# Matching polynomial and topological resonance energy

## Model and conventions

The Hückel model of a conjugated carbon skeleton is a nearest-neighbour tight-binding model with one $\pi$ orbital on each of $N$ sites. The results below rest on four premises:

1. The orbitals are orthonormal.
2. Every site has the same on-site energy $\alpha$.
3. Every bond has the same hopping integral $\beta<0$, and sites without a bond between them are uncoupled.
4. The electrons do not interact, and each level holds at most two of them.

The sites and bonds form a graph $G$. Its adjacency matrix $A$ has $A_{uv}=1$ if sites $u$ and $v$ are bonded and $A_{uv}=0$ otherwise. With $I$ the unit matrix, the Hamiltonian is $H=\alpha I+\beta A$. Its levels are $\alpha+\beta x_j$, where the $x_j$ are the roots of the characteristic polynomial

$$P(G,x)=\det(xI-A). \tag{1}$$

The roots are ordered as $x_1\ge x_2\ge\dots\ge x_N$. Because $\beta$ is negative, the largest root belongs to the lowest level. With occupation numbers $n_j$, the total $\pi$ energy is

$$E=\alpha\sum_j n_j+\beta W,\qquad W=\sum_j n_jx_j. \tag{2}$$

A larger $W$ therefore means stronger binding. A neutral skeleton has $N$ electrons in these levels. For even $N$ its ground state has $n_j=2$ for $j\le N/2$ and $n_j=0$ for the rest.

A *cycle* is a closed route along bonds through three or more sites, each visited once. It is counted once, whatever its starting point and direction. The graph $G-e$ is $G$ without the bond $e$, whose end sites are kept. The graph $G-v$ is $G$ without the site $v$ and its bonds, and the same notation serves for the removal of several sites.

## Problem 1. The determinant as a sum over subgraphs

Attach a sign $s_{uv}=s_{vu}=\pm1$ to every bond, and let the auxiliary matrix $A_s$ be $A$ with each entry 1 replaced by the sign of its bond. A negative sign reverses the hopping integral of that bond, and the choice of all signs positive gives back $A$. Write $P_s(G,x)=\det(xI-A_s)$ as a sum over subgraphs of $G$. Evaluate the sum for a triangle with positive signs.

**Solution.** A determinant is a sum over permutations of the sites. Each term is the sign of the permutation times one matrix entry from each row. Here the term vanishes unless every site either stays in place or is sent to a bonded neighbour. A permutation splits into disjoint orbits, and both its sign and its product of entries factorize over them. There are three kinds of orbit.

- A site that stays in place contributes the diagonal entry $x$.
- Two bonded sites that are exchanged contribute the permutation sign $-1$ times $(-s_{uv})^2$, which makes $-1$.
- An orbit that runs round a cycle $Z$ of $\ell$ sites contributes the permutation sign $(-1)^{\ell-1}$ times $(-1)^\ell s(Z)$, where $s(Z)$ is the product of the bond signs along $Z$. The two directions of travel are different permutations with equal contributions, so the cycle has the weight $-2s(Z)$.

Define a *Sachs subgraph* $S$ as a collection of single bonds and cycles of which no two share a site. Let it contain $k(S)$ single bonds and cover $|S|$ sites. Collecting the factors gives the Sachs sum

$$P_s(G,x)=\sum_S(-1)^{k(S)}\,x^{N-|S|}\prod_{Z\in S}\bigl[-2s(Z)\bigr]. \tag{3}$$

The sum includes the empty subgraph, which gives $x^N$.

A triangle has the empty subgraph, three single bonds and one cycle. They give $x^3$, $-3x$ and $-2$, so $P=x^3-3x-2$.

## Problem 2. Dropping the cycles

Remove from Eq. (3) every term that contains a cycle, and call the remainder $M(G,x)$. Express $P_s$ through polynomials of this kind. Then find the mean of $P_s$ over all choices of bond signs.

**Solution.** A Sachs subgraph without cycles is a set of bonds of which no two share a site. Such a set is called a *matching*. Let $m(G,k)$ be the number of matchings with $k$ bonds, with $m(G,0)=1$. Each covers $2k$ sites, so the remainder is the **matching polynomial**

$$M(G,x)=\sum_{k=0}^{\lfloor N/2\rfloor}(-1)^k\,m(G,k)\,x^{N-2k}. \tag{4}$$

It does not depend on the bond signs. The graph with no sites has $M=1$. A matching that covers every site is a *Kekulé structure*, so for even $N$ the magnitude of the constant term counts the Kekulé structures.

To restore the cycles, sort the terms of Eq. (3) by their set $\mathcal C$ of disjoint cycles. Once $\mathcal C$ is fixed, the single bonds can form any matching of the graph $G-\mathcal C$ that remains when the sites of those cycles are removed. Hence

$$P_s(G,x)=M(G,x)+\sum_{\mathcal C\ne\emptyset}M(G-\mathcal C,x)\prod_{Z\in\mathcal C}\bigl[-2s(Z)\bigr]. \tag{5}$$

Now let $G$ have $b$ bonds, and average over all $2^b$ choices of sign. In each term of the sum in Eq. (5), the sign of every bond on a cycle of $\mathcal C$ appears once. Reversing one such bond reverses the term, so the term averages to zero. This leaves

$$M(G,x)=2^{-b}\sum_sP_s(G,x). \tag{6}$$

The matching polynomial is thus the mean of the characteristic polynomials over all patterns of hopping signs.

## Problem 3. Rules for computing $M$

Derive recurrences that remove one bond or one site. Use them to find the matching polynomial $p_r(x)$ of an open chain of $r$ sites.

**Solution.** Take a bond $e$ between sites $u$ and $v$. A matching that omits $e$ is a matching of $G-e$. A matching that contains $e$ consists of $e$ and a matching of $G-u-v$, and the extra bond brings a factor $-1$. With the argument $x$ suppressed,

$$M(G)=M(G-e)-M(G-u-v). \tag{7}$$

Next take a site $v$. A matching either leaves $v$ uncovered, which brings a factor $x$, or pairs it with one of its neighbours $u$. Writing $u\sim v$ for these neighbours,

$$M(G)=x\,M(G-v)-\sum_{u\sim v}M(G-v-u). \tag{8}$$

If a graph consists of two disconnected parts, the matchings of the parts are chosen independently. Its matching polynomial is then the product of those of the parts.

Applied to the end site of a chain, Eq. (8) gives $p_r=xp_{r-1}-p_{r-2}$, starting from $p_0=1$ and $p_1=x$. The next members are

$$p_2=x^2-1,\qquad p_3=x^3-2x,$$

$$p_4=x^4-3x^2+1,\qquad p_5=x^5-4x^3+3x.$$

The substitution $x=2\cos\theta$ solves the recurrence:

$$p_r(2\cos\theta)=\frac{\sin[(r+1)\theta]}{\sin\theta}. \tag{9}$$

This expression has the right values at $r=0$ and $r=1$. It obeys the recurrence because $\sin[(r+1)\theta]+\sin[(r-1)\theta]=2\cos\theta\,\sin r\theta$.

## Problem 4. Real roots and the resonance energy

Prove that all roots of $M(G,x)$ are real. Use them as reference levels to define the part of the binding energy that is due to cycles.

**Solution.** Let $x$ be a complex number with $\operatorname{Im}x>0$. We show by induction on the number of sites that $M(G,x)\ne0$ and that, for each site $v$, the ratio

$$R(G,v)=\frac{M(G,x)}{M(G-v,x)}$$

has a positive imaginary part. For a single site $M=R=x$, and both statements hold.

Suppose that they hold for all graphs with fewer sites than $G$. Then $M(G-v,x)$ is not zero, and Eq. (8) can be divided by it:

$$R(G,v)=x-\sum_{u\sim v}\frac{1}{R(G-v,u)}.$$

By the induction hypothesis each $R(G-v,u)$ lies in the upper half-plane. So does its negative reciprocal, since $\operatorname{Im}(-1/z)=\operatorname{Im}z/|z|^2$. It follows that $\operatorname{Im}R(G,v)\ge\operatorname{Im}x>0$. In particular $R(G,v)$ is not zero, and neither is $M(G,x)$, which completes the induction.

Thus $M$ has no root in the upper half-plane. Its coefficients are real, so a root in the lower half-plane would have a conjugate root in the upper one. All $N$ roots are therefore real.

Order them as $x_1^M\ge\dots\ge x_N^M$ and fill them with the same occupations as the Hückel levels. This gives the reference energy $W^M=\sum_jn_jx_j^M$. The **topological resonance energy** is defined as

$$\mathrm{TRE}=W-W^M=\sum_jn_j\,\bigl(x_j-x_j^M\bigr). \tag{10}$$

It is a pure number. The on-site term of Eq. (2) cancels between the two systems, so the Hückel energy lies below the reference energy by $|\beta|\,\mathrm{TRE}$. A positive TRE means that the cycles stabilize the system.

Three properties follow from the construction.

- A graph without cycles has $P=M$ by Eq. (5), so its TRE is zero for every occupation.
- Equation (4) gives $M(G,-x)=(-1)^NM(G,x)$, so the reference roots are symmetric about zero.
- A cycle covers at least three sites, so $P$ and $M$ share the leading terms $x^N-bx^{N-2}$. Both sets of roots therefore have the sum 0 and the sum of squares $2b$. The reference keeps the centre and the root-mean-square width of the Hückel spectrum.

## Problem 5. The ring and its Möbius partner

Consider a ring $C_N$ of $N\ge3$ sites. The Hückel ring has all bond signs positive, and the Möbius ring has one sign reversed. Relate their characteristic polynomials to $M(C_N,x)$, and find the roots of all three.

**Solution.** The ring has a single cycle, and removing it leaves no sites. Its sign product is $+1$ for the Hückel ring and $-1$ for the Möbius ring. Equation (5) gives

$$P_{\text{H}}=M-2,\qquad P_{\text{Mö}}=M+2,\qquad M=\tfrac12\bigl(P_{\text{H}}+P_{\text{Mö}}\bigr). \tag{11}$$

To find $M$ itself, apply Eq. (7) to any bond. Cutting the bond leaves a chain of $N$ sites, and removing its two ends leaves a chain of $N-2$ sites. With Eq. (9),

$$M(C_N,2\cos\theta)=p_N-p_{N-2}=2\cos N\theta. \tag{12}$$

This vanishes when $N\theta$ is an odd multiple of $\pi/2$. There are $N$ such angles between 0 and $\pi$, and they supply all the roots:

$$x^M=2\cos\frac{(2k+1)\pi}{2N},\qquad k=0,1,\dots,N-1. \tag{13}$$

For the two actual rings, take amplitudes $\psi_v=e^{i\theta v}$, which satisfy $\psi_{v-1}+\psi_{v+1}=2\cos\theta\,\psi_v$. The Hückel ring imposes $\psi_{v+N}=\psi_v$. A reversed bond between sites $N$ and 1 is equivalent to $\psi_{v+N}=-\psi_v$. Each condition admits $N$ independent waves, with

$$x^{\text{H}}=2\cos\frac{2k\pi}{N},\qquad x^{\text{Mö}}=2\cos\frac{(2k+1)\pi}{N}, \tag{14}$$

where $k$ runs over any $N$ consecutive integers. These values satisfy $\cos N\theta=+1$ and $\cos N\theta=-1$, as Eqs. (11) and (12) require. The Hückel angles are the even multiples of $\pi/N$ and the Möbius angles are the odd multiples. Each reference angle lies midway between a Hückel angle and a Möbius angle.

## Problem 6. Resonance energy of even rings

Find $W^M$, $W$ and the TRE of a neutral Hückel ring with even $N$ in its ground state. Determine the sign of the TRE and its behaviour for large $N$.

**Solution.** All the sums needed run over $K$ equally spaced angles centred on zero:

$$\sum_{r=0}^{K-1}\cos[(2r-K+1)h]=\frac{\sin Kh}{\sin h}. \tag{15}$$

To prove this, multiply by $2\sin h$ and use $2\sin h\cos\phi=\sin(\phi+h)-\sin(\phi-h)$. The sum telescopes to $2\sin Kh$.

Put $\delta=\pi/(2N)$. The occupied reference levels have the angles $\delta,3\delta,\dots,(N-1)\delta$. Their cosines add up to half of Eq. (15) with $K=N$ and $h=\delta$, which is $1/(2\sin\delta)$. Each root is twice a cosine and holds two electrons, so

$$W^M=\frac{2}{\sin\delta}=2\operatorname{cosec}\frac{\pi}{2N}. \tag{16}$$

The Hückel sum has $h=\pi/N=2\delta$ and splits into two cases, with $\nu$ a positive integer.

**Case $N=4\nu+2$.** The levels $k=-\nu,\dots,\nu$ are full. Then $K=N/2$ and $Kh=\pi/2$, so $W=4/\sin2\delta$. Subtracting Eq. (16) gives

$$\mathrm{TRE}=\frac{2(1-\cos\delta)}{\sin\delta\cos\delta}>0. \tag{17}$$

**Case $N=4\nu$.** The levels with $|k|\le\nu-1$ are full. The last two electrons occupy the pair $k=\pm\nu$ at $x=0$ and add nothing to $W$. Now $K=N/2-1$ and $Kh=\pi/2-2\delta$, so $W=4\cot2\delta$ and

$$\mathrm{TRE}=\frac{2(\cos2\delta-\cos\delta)}{\sin\delta\cos\delta}<0. \tag{18}$$

Both signs follow from $0<\delta\le\pi/8$, where $\cos2\delta<\cos\delta<1$. The cycle stabilizes a neutral ring with $4\nu+2$ electrons and destabilizes one with $4\nu$ electrons. This is Hückel's rule, obtained here as the sign of the TRE.

| $N$ | $W$ | $W^M$ | TRE |
|---|---|---|---|
| 4 | 4.0000 | 5.2263 | -1.2263 |
| 6 | 8.0000 | 7.7274 | 0.2726 |
| 8 | 9.6569 | 10.2517 | -0.5948 |
| 10 | 12.9443 | 12.7849 | 0.1594 |

As $\delta\to0$, the leading terms of Eqs. (17) and (18) are $\delta$ and $-3\delta$. The product $N\cdot\mathrm{TRE}$ therefore tends to $\pi/2$ in the first series and to $-3\pi/2$ in the second, and the TRE of either series tends to zero.

## Problem 7. The resonance energy without finding roots

Let $N$ be even, let the system be neutral and in its ground state, and let $P$ have $N/2$ positive and $N/2$ negative roots. Express the TRE as an integral over the values of $P$ and $M$ on the imaginary axis.

**Solution.** Under these conditions the occupied Hückel levels are those with positive roots. All the roots sum to zero, so the positive ones make up half of $\sum_j|x_j|$, and double occupation gives $W=\sum_j|x_j|$. The reference roots are symmetric about zero, so $W^M=\sum_j|x_j^M|$ as well.

For real $a$ and $c$,

$$\int_0^\infty\ln\frac{y^2+a^2}{y^2+c^2}\,dy=\pi\bigl(|a|-|c|\bigr). \tag{19}$$

Indeed, both sides are even in $a$ and vanish at $|a|=|c|$. For $a>0$ the derivative of the left side with respect to $a$ is $\int_0^\infty 2a\,(y^2+a^2)^{-1}dy=\pi$, which equals that of the right side.

Since the roots are real, $|P(iy)|^2=\prod_j(y^2+x_j^2)$, and by Problem 4 the same form holds for $M$. Put $a=x_j$ and $c=x_j^M$ in Eq. (19) and sum over $j$. The result is an integral of the Coulson type:

$$\mathrm{TRE}=\frac2\pi\int_0^\infty\ln\left|\frac{P(G,iy)}{M(G,iy)}\right|dy. \tag{20}$$

The same steps give the difference of the sums of absolute roots for any two polynomials of equal degree with real roots and leading coefficient 1.

## Problem 8. The polynomials of naphthalene and azulene

Model both skeletons as a ring of ten sites, numbered 1 to 10, with one extra bond across it. In naphthalene this bond joins sites 1 and 6 and makes two six-membered rings. In azulene it joins sites 1 and 5 and makes a five-membered and a seven-membered ring. Each graph has ten sites and eleven bonds. Find $M$ and $P$ for both.

**Solution.** Apply Eq. (7) to the extra bond. In both graphs, cutting it leaves the ten-membered ring, with

$$M(C_{10})=p_{10}-p_8=x^{10}-10x^8+35x^6-50x^4+25x^2-2.$$

Removing the two end sites of that bond leaves two chains of four sites in naphthalene, and chains of three and five sites in azulene. The corresponding products are

$$p_4^2=x^8-6x^6+11x^4-6x^2+1,\qquad p_3p_5=p_4^2-1.$$

Subtracting each from $M(C_{10})$ gives

$$M_{\text{nap}}=x^{10}-11x^8+41x^6-61x^4+31x^2-3, \tag{21}$$

$$M_{\text{az}}=x^{10}-11x^8+41x^6-61x^4+31x^2-2. \tag{22}$$

The two graphs have equal numbers of matchings with up to four bonds. They differ in the number of Kekulé structures, which is three for naphthalene and two for azulene.

Each graph has three cycles: the two small rings and the perimeter. Any two of them share sites, so each set $\mathcal C$ in Eq. (5) holds a single cycle. Removing the perimeter leaves no sites and contributes $-2$.

In naphthalene, removing either six-membered ring leaves a chain of four sites. Hence $P_{\text{nap}}=M_{\text{nap}}-4p_4-2$, or

$$P_{\text{nap}}=x^{10}-11x^8+41x^6-65x^4+43x^2-9. \tag{23}$$

In azulene, removing the five-membered ring leaves a chain of five sites, and removing the seven-membered ring leaves a chain of three. The chain recurrence gives $p_5+p_3=xp_4$. Hence $P_{\text{az}}=M_{\text{az}}-2xp_4-2$, or

$$P_{\text{az}}=x^{10}-11x^8+41x^6-2x^5-61x^4+6x^3+31x^2-2x-4. \tag{24}$$

The odd powers come from the two odd cycles. Because of them the Hückel spectrum of azulene is not symmetric about zero, although its reference spectrum is.

## Problem 9. Which skeleton gains more from its cycles?

Without computing any root, prove that $0<\mathrm{TRE}_{\text{az}}<\mathrm{TRE}_{\text{nap}}$ for the neutral ground states.

**Solution.** For a polynomial whose roots are all real, Descartes' rule of signs states that the number of positive roots equals the number of sign changes among the nonzero coefficients. Equations (23) and (24) each show five sign changes and a nonzero constant term. Each therefore has five positive and five negative roots, and Eq. (20) applies.

For real $y$ define

$$q=p_4(iy)=y^4+3y^2+1\ge1,$$

$$D=-M_{\text{az}}(iy)=y^{10}+11y^8+41y^6+61y^4+31y^2+2\ge2.$$

Multiplying out shows that $D=(y^2+5)q^2-3$. The results of Problem 8 become

$$M_{\text{nap}}(iy)=-(D+1),\qquad P_{\text{nap}}(iy)=-(D+1)-4q-2,$$

$$M_{\text{az}}(iy)=-D,\qquad P_{\text{az}}(iy)=-D-2-2iyq.$$

The perimeter adds the same term $-2$ in both graphs. The six-membered rings add the real term $-4q$, which has the sign of $M$. The odd rings add the imaginary term $-2iyq$, which enters the modulus in quadrature. The two ratios in Eq. (20) are

$$\rho_{\text{nap}}=1+\frac{4q+2}{D+1},\qquad \rho_{\text{az}}=\frac{\sqrt{(D+2)^2+4y^2q^2}}{D}. \tag{25}$$

The square root is at least $D+2$, so $\rho_{\text{az}}>1$. Substituting $y^2q^2=D+3-5q^2$ turns its radicand into $(D+4)^2-20q^2$, so the square root is less than $D+4$. Therefore

$$1<\rho_{\text{az}}<1+\frac4D\le1+\frac6{D+1}\le\rho_{\text{nap}}.$$

The third inequality uses $D\ge2$, and the fourth uses $q\ge1$. The chain holds at every $y$. Taking logarithms and integrating proves that both resonance energies are positive and that naphthalene has the larger one.

The plot below shows the integrand $(2/\pi)\ln\rho$ of Eq. (20) for the two ratios of Eq. (25), so the area under each skeleton's curve, continued to infinite $y$, is its TRE. The curve for the bound $1+4/D$ runs between the two and touches that of naphthalene at $y=0$. Both integrands are positive and fall off quickly, and most of each resonance energy comes from $y<1$.

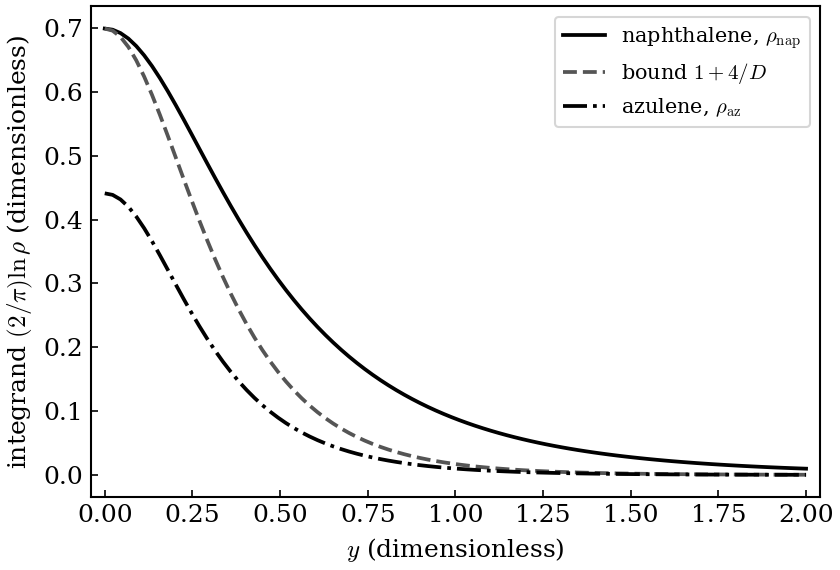

## Problem 10. Naphthalene against azulene in numbers

Compute both resonance energies from the roots, and check them with Eq. (20). Convert them to energies with an assumed model parameter $|\beta|$ = 2.5 eV, the same for both skeletons. Then split the difference between the two Hückel energies into a reference part and a cycle part.

**Solution.** The naphthalene polynomial factorizes:

$$P_{\text{nap}}=(x^2-1)(x^4-3x^2+1)(x^4-7x^2+9).$$

Its positive roots are $1$, $(\sqrt5\pm1)/2$ and $(\sqrt{13}\pm1)/2$, so

$$W_{\text{nap}}=2\bigl(1+\sqrt5+\sqrt{13}\bigr).$$

The roots of $P_{\text{az}}$ are found numerically as the eigenvalues of the adjacency matrix. Each matching polynomial changes sign between every two successive points of the list $0$, $3/5$, $6/5$, $8/5$, $2$, $5/2$. These five intervals bracket its five positive roots, which are then found numerically. The occupied levels are as follows.

| $j$ | Naphthalene $x_j$ | Naphthalene $x_j^M$ | Azulene $x_j$ | Azulene $x_j^M$ |
|---|---|---|---|---|
| 1 | 2.3028 | 2.2323 | 2.3103 | 2.2303 |
| 2 | 1.6180 | 1.7321 | 1.6516 | 1.7554 |
| 3 | 1.3028 | 1.4639 | 1.3557 | 1.4142 |
| 4 | 1.0000 | 0.8654 | 0.8870 | 0.9324 |
| 5 | 0.6180 | 0.3536 | 0.4773 | 0.2740 |

Doubling the column sums gives $W$ and $W^M$, and Eq. (10) gives the TRE. Numerical integration of Eq. (20) with the ratios of Eq. (25) uses none of these roots and gives the same values.

| Quantity | Naphthalene | Azulene |
|---|---|---|
| $W$ | 13.6832 | 13.3635 |
| $W^M$ | 13.2945 | 13.2124 |
| TRE from the roots | 0.3888 | 0.1511 |
| TRE from the integral | 0.3888 | 0.1511 |
| Model stabilization $\lvert\beta\rvert\,\mathrm{TRE}$ in eV | 0.972 | 0.378 |

The ten-membered ring of Problem 6 has a TRE of 0.1594. Adding the bond between sites 1 and 6 raises this value, whereas adding the bond between sites 1 and 5 lowers it.

By Eq. (10), the difference between the two Hückel energies splits as

$$W_{\text{nap}}-W_{\text{az}}=\bigl(W^M_{\text{nap}}-W^M_{\text{az}}\bigr)+\bigl(\mathrm{TRE}_{\text{nap}}-\mathrm{TRE}_{\text{az}}\bigr).$$

Applying the argument of Problem 7 to the two matching polynomials gives the first bracket:

$$W^M_{\text{nap}}-W^M_{\text{az}}=\frac2\pi\int_0^\infty\ln\left(1+\frac1D\right)dy>0.$$

The 1 in the numerator of $1/D$ is the one extra Kekulé structure of naphthalene. This reference part equals 0.0820 and the cycle part equals 0.2377, which together make 0.3197. With the assumed hopping integral, the $\pi$ energy of the naphthalene model lies 0.799 eV below that of the azulene model, and the cycles account for 74 % of this difference.

Under the four premises, both neutral skeletons are stabilized by their cycles. The topological resonance energy is 0.389 for naphthalene and 0.151 for azulene in units of $|\beta|$, a ratio of 2.57 that is independent of the value assumed for $\beta$.